# Order-of-limits discontinuity of $z$-dependent exchange

## 1. Conventions and premises

Hartree atomic units: lengths in $a_0$, energies in $E_h$. Closed shells, real orbitals $\psi_i$, each doubly occupied. Then

$$n=2\sum_i\psi_i^2,\qquad \tau=\sum_i|\nabla\psi_i|^2 ,$$

where $\tau$ contains the factor $\tfrac12$ of the kinetic energy and the factor 2 of the spin. Two reference densities are

$$\tau_W=\frac{|\nabla n|^2}{8n},\qquad \tau_u=\frac{3}{10}(3\pi^2)^{2/3}n^{5/3}.$$

Dimensionless ingredients:

$$p=\frac{|\nabla n|^2}{4(3\pi^2)^{2/3}n^{8/3}},\qquad \alpha=\frac{\tau-\tau_W}{\tau_u},\qquad z=\frac{\tau_W}{\tau}.$$

A meta-GGA of the type treated here has the exchange energy

$$E_x=\int n\,\varepsilon_x^{u}(n)\,F_x\,d^3r,\qquad \varepsilon_x^{u}=-\frac34\left(\frac{3n}{\pi}\right)^{1/3}.$$

**Ranges.** From $\nabla n=4\sum_i\psi_i\nabla\psi_i$ and the Cauchy–Schwarz inequality,

$$|\nabla n|^2\le 16\sum_i\psi_i^2\sum_j|\nabla\psi_j|^2=8n\tau .$$

Hence $\tau_W\le\tau$, so $\alpha\ge0$ and, where $\tau>0$, $0\le z\le1$.

## 2. $z$ as a function of $p$ and $\alpha$

Insert $|\nabla n|^2=4(3\pi^2)^{2/3}n^{8/3}p$ into $\tau_W$:

$$\tau_W=\tfrac12(3\pi^2)^{2/3}n^{5/3}p\quad\Rightarrow\quad\frac{\tau_W}{\tau_u}=\frac{5p}{3}.$$

The definition of $\alpha$ gives $\tau/\tau_u=\alpha+5p/3$. Dividing,

$$\boxed{z=\frac{5p}{5p+3\alpha}}$$

This holds for $p,\alpha\ge0$, not both zero. At $p=\alpha=0$ the quotient is $0/0$. Two orders of approach:

- $\alpha\to0$ at fixed $p>0$: $z\to1$. It stays 1 when $p\to0$ afterwards.
- $p\to0$ at fixed $\alpha>0$: $z\to0$. It stays 0 when $\alpha\to0$ afterwards.

On a ray $\alpha=mp$ with $m\ge0$ and $p>0$,

$$z=\frac{5}{5+3m},$$

independent of $p$. Rays supply every $z$ in $(0,1]$; the axis $p=0$ supplies $z=0$. So $z$ has no limit at the origin.

## 3. When does the discontinuity reach $F_x$?

Write $F_x(p,\alpha)=G(p,\alpha,z(p,\alpha))$, with $G$ continuous in its three arguments for small $p,\alpha\ge0$ and $0\le z\le1$.

**Criterion.** $F_x$ has a limit at $p=\alpha=0$ if and only if $G(0,0,z)$ does not depend on $z$.

*Necessity.* Along the ray with slope $m$, $F_x\to G(0,0,5/(5+3m))$. Along $p=0$, $F_x\to G(0,0,0)$. If $F_x$ has a limit, all these values agree.

*Sufficiency.* Let $G(0,0,z)=G_0$ for all $z$. On a closed bounded domain $G$ is uniformly continuous. So for each $\epsilon>0$ there is a $\delta>0$ such that $p,\alpha<\delta$ implies $|G(p,\alpha,z)-G(0,0,z)|<\epsilon$ for every $z$ in $[0,1]$. Then $|F_x-G_0|<\epsilon$, whatever $z$ does on the way. ∎

It remains to evaluate $G(0,0,z)$.

## 4. TPSS exchange

The Tao–Perdew–Staroverov–Scuseria (TPSS) enhancement factor is

$$F_x=1+\kappa-\frac{\kappa}{1+X/\kappa},\qquad X=\frac{Y}{(1+\sqrt e\,p)^2},$$

$$\begin{aligned}Y={}&\left[\frac{10}{81}+\frac{c\,z^2}{(1+z^2)^2}\right]p+a\,q^2-d\,q\sqrt{\frac12\left(\frac{3z}{5}\right)^2+\frac{p^2}{2}}\\&+\frac1\kappa\left(\frac{10}{81}\right)^2p^2+2\sqrt e\,\frac{10}{81}\left(\frac{3z}{5}\right)^2+e\mu p^3,\end{aligned}$$

$$q=\frac{9}{20}\,\frac{\alpha-1}{\sqrt{1+b\,\alpha(\alpha-1)}}+\frac{2p}{3}.$$

The constants defining the functional are

$$a=\frac{146}{2025},\qquad d=\frac{73}{405},$$

and $\kappa=$ 0.804, $b=$ 0.40, $c=$ 1.59096, $e=$ 1.537, $\mu=$ 0.21951. Here $e$ is a parameter, not the base of logarithms.

**Continuity of $G$.** Since $\alpha(\alpha-1)\ge-\tfrac14$, the root in $q$ has an argument of at least $1-b/4>0$. The other roots have nonnegative arguments. Below, $X>0$ at $p=\alpha=0$ for every $z$ in $[0,1]$. By continuity on this closed interval, $X$ stays positive for small enough $p$ and $\alpha$, so $1+X/\kappa$ does not vanish. The criterion applies.

**Value at $p=\alpha=0$, with $z$ kept.** Term by term:

1. $q\to-\tfrac{9}{20}$, because the root in its denominator tends to 1.
2. The terms in $p$, $p^2$ and $p^3$ vanish. This includes the one with $c$, whose factor $z^2/(1+z^2)^2$ is bounded.
3. $a\,q^2\to a\left(\tfrac{9}{20}\right)^2$.
4. The square root tends to $3z/(5\sqrt2)$. As $q$ is negative, the term $-d\,q\sqrt{\cdots}$ is positive.
5. The term with $\sqrt e$ has no factor $p$ and survives: $2\cdot\tfrac{10}{81}\cdot\tfrac{9}{25}=\tfrac{4}{45}$.
6. The denominator $(1+\sqrt e\,p)^2$ tends to 1.

Therefore

$$X_0(z)=A+Bz+Cz^2,$$

$$A=a\left(\frac{9}{20}\right)^2,\qquad B=d\cdot\frac{9}{20}\cdot\frac{3}{5\sqrt2},\qquad C=\frac{4}{45}\sqrt e ,$$

with $A=$ 0.0146, $B=$ 0.0344, $C=$ 0.110. All three are positive, which confirms $X_0>0$. Bringing $F_x$ to a common denominator,

$$\boxed{G(0,0,z)=1+\frac{\kappa X_0(z)}{\kappa+X_0(z)}}$$

**Dependence on $z$.** From

$$\frac{dF_x}{dX}=\frac{\kappa^2}{(\kappa+X)^2}>0,\qquad\frac{dX_0}{dz}=B+2Cz>0,$$

$G(0,0,z)$ increases strictly with $z$. By the criterion, TPSS exchange has no limit at $p=\alpha=0$. The two iterated limits are the ends of the range:

$$\lim_{p\to0}\,\lim_{\alpha\to0}F_x=1+\frac{\kappa(A+B+C)}{\kappa+A+B+C},$$

$$\lim_{\alpha\to0}\,\lim_{p\to0}F_x=1+\frac{\kappa A}{\kappa+A}.$$

Numerically they are 1.133 and 1.014, in this order. Rays give the values between:

| Approach | $z$ | Limit of $F_x$ |
|---|---|---|
| $\alpha=0$, $p\to0$ | 1 | 1.133 |
| $\alpha=5p/3$, $p\to0$ | 1/2 | 1.055 |
| $\alpha=5p$, $p\to0$ | 1/4 | 1.029 |
| $p=0$, $\alpha\to0$ | 0 | 1.014 |

No value assigned to $F_x$ at the origin can make it continuous there. The cause is the pair of terms $Bz$ and $Cz^2$, which depend on $z$ but carry no factor that vanishes with $p$ and $\alpha$.

The step in $F_x$ keeps nearly the same height but moves to smaller $\alpha$ as $p$ decreases. The curves show TPSS exchange against $\alpha$ at fixed $p=$ 0.001, 1 × 10⁻⁵ and 1 × 10⁻⁷, and the horizontal lines mark the two iterated limits. Each curve falls from the upper limit to the neighbourhood of the lower one around $\alpha\sim p$, where $z$ changes from 1 to 0.

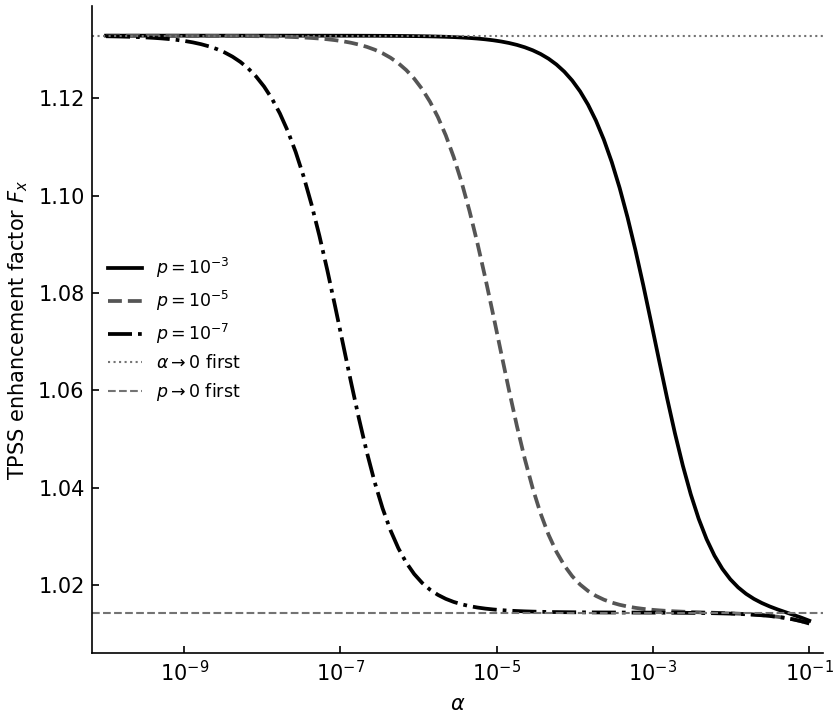

## 5. Functionals continuous in $p$ and $\alpha$

If $F_x(p,\alpha)$ is itself continuous at the origin, every approach gives $F_x(0,0)$, by the definition of continuity. Smoothness implies this, but continuity is enough. Two examples follow.

**MS form.** With constants $\kappa'$ and $c'$,

$$F_x=F_1(p)+f(\alpha)\,[F_0(p)-F_1(p)],\qquad f(\alpha)=\frac{(1-\alpha^2)^3}{1+\alpha^3+\alpha^6},$$

$$F_1=1+\kappa'-\frac{\kappa'}{1+\frac{10p}{81\kappa'}},\qquad F_0=1+\kappa'-\frac{\kappa'}{1+\frac{10p/81+c'}{\kappa'}}.$$

Each factor is continuous at the origin, and $f(0)=1$. So

$$F_x\to F_0(0)=1+\frac{\kappa'c'}{\kappa'+c'} .$$

For $\kappa'=$ 0.29 and $c'=$ 0.28771 this is 1.144, in either order.

**SCAN form.** For $\alpha<1$ and $s=\sqrt p$,

$$F_x=\left\{h_1+e^{-c_1\alpha/(1-\alpha)}\,[1+k_0-h_1]\right\}\left(1-e^{-a_1/\sqrt s}\right),$$

with positive constants $a_1,c_1,k_0$ and a function $h_1(p,\alpha)$ that is bounded near the origin. The first exponential tends to 1, so the two terms in $h_1$ cancel in the limit. The second exponential tends to 0. Hence $F_x\to1+k_0$ along every path. For $k_0=$ 0.174 the limit is 1.174.

## 6. Illustration: bond centre of a model Li$_2$

**Symmetry.** Put the nuclei at $x=\pm D$ on the bond axis, $D=R/2$. The $\sigma$ orbitals have no transverse gradient on the axis. At $x=0$ an even orbital has zero slope and an odd orbital has zero value. Every product $\psi_i\nabla\psi_i$ therefore vanishes there, so

$$\nabla n=0,\qquad p=0,\qquad\tau_W=0 .$$

An odd orbital still contributes its squared slope to $\tau$. In the configuration $1\sigma_g^2\,1\sigma_u^2\,2\sigma_g^2$ the odd orbital is the core combination $1\sigma_u$. Its slope at the centre comes from the overlapping core tails.

**Model.** Keep the valence orbital $\psi_v$ and the odd core orbital $\psi_u$. Leave out the even core combination; its slope at the centre is zero, so it would not change $p=0$ or $z=0$ there.

- Near the centre, on the axis, $\psi_v=\sqrt{n_0/2}\,\cos(kx)$.
- The core functions are $\phi=\sqrt{\eta^3/\pi}\,e^{-\eta r}$ around each nucleus, and $\psi_u=(\phi_+-\phi_-)/\sqrt{2(1-S)}$.

The overlap, in elliptic coordinates with $\rho=\eta R$, is

$$S=\frac{\rho^3}{4}\int_1^\infty\!d\lambda\int_{-1}^{1}\!d\nu\;e^{-\rho\lambda}(\lambda^2-\nu^2)=e^{-\rho}\left(1+\rho+\frac{\rho^2}{3}\right).$$

Between the nuclei, on the axis, $e^{-\eta(D-x)}-e^{-\eta(D+x)}=2e^{-\eta D}\sinh\eta x$. Thus

$$\psi_u=b_u\sinh\eta x,\qquad b_u^2=\frac{2\eta^3e^{-\eta R}}{\pi(1-S)} .$$

The densities on the axis follow:

$$n=n_0\cos^2kx+2b_u^2\sinh^2\eta x,$$

$$\tau=\tfrac12n_0k^2\sin^2kx+b_u^2\eta^2\cosh^2\eta x .$$

At the centre $n=n_0$, $p=0$, $z=0$ and

$$\alpha(0)=\frac{b_u^2\eta^2}{\frac{3}{10}(3\pi^2)^{2/3}n_0^{5/3}} .$$

**Two orders, realised in space.** Let the core contract, $\eta\to\infty$, with the valence orbital fixed.

- *At the centre:* $p=0$ for every $\eta$, and $\alpha(0)\to0$ because of the factor $e^{-\eta R}$. This is the order "$p$ first", with limit $F_x=$ 1.014.
- *At fixed $x\neq0$ near the centre:* $\psi_u$ and its slope vanish as $\eta\to\infty$, since $|x|<D$. One orbital remains, for which $\tau=\tau_W$. So $\alpha\to0$ and $z\to1$ at $p>0$. Letting $x\to0$ afterwards is the order "$\alpha$ first", with limit $F_x=$ 1.133.

**Numbers.** Assumed parameters, in atomic units: $R=$ 5, $n_0=$ 0.013, $k=$ 0.3, and a core exponent $\eta=$ 2.7. Two larger assumed exponents, 4 and 6, reduce the core overlap. The off-centre point is $x_1=$ 0.1.

| $\eta$ | $\alpha(0)$ | $F_x(0)$ | $z(x_1)$ | $F_x(x_1)$ |
|---|---|---|---|---|
| 2.7 | 0.0607 | 1.013 | 0.00234 | 1.013 |
| 4 | 6.51 × 10⁻⁴ | 1.014 | 0.250 | 1.029 |
| 6 | 2.24 × 10⁻⁷ | 1.014 | 0.999 | 1.133 |

For $\eta=$ 2.7 the TPSS factor at the model's bond centre is 1.013. With the odd core orbital removed, the limit $x\to0$ gives 1.133. The density at the centre is $n_0$ in both cases, so the magnitude of the exchange energy density $n\varepsilon_x^uF_x$ there is lower by 10.6 % with the core orbital present. Shrinking the overlap to zero does not close this gap: it tends to 10.5 %.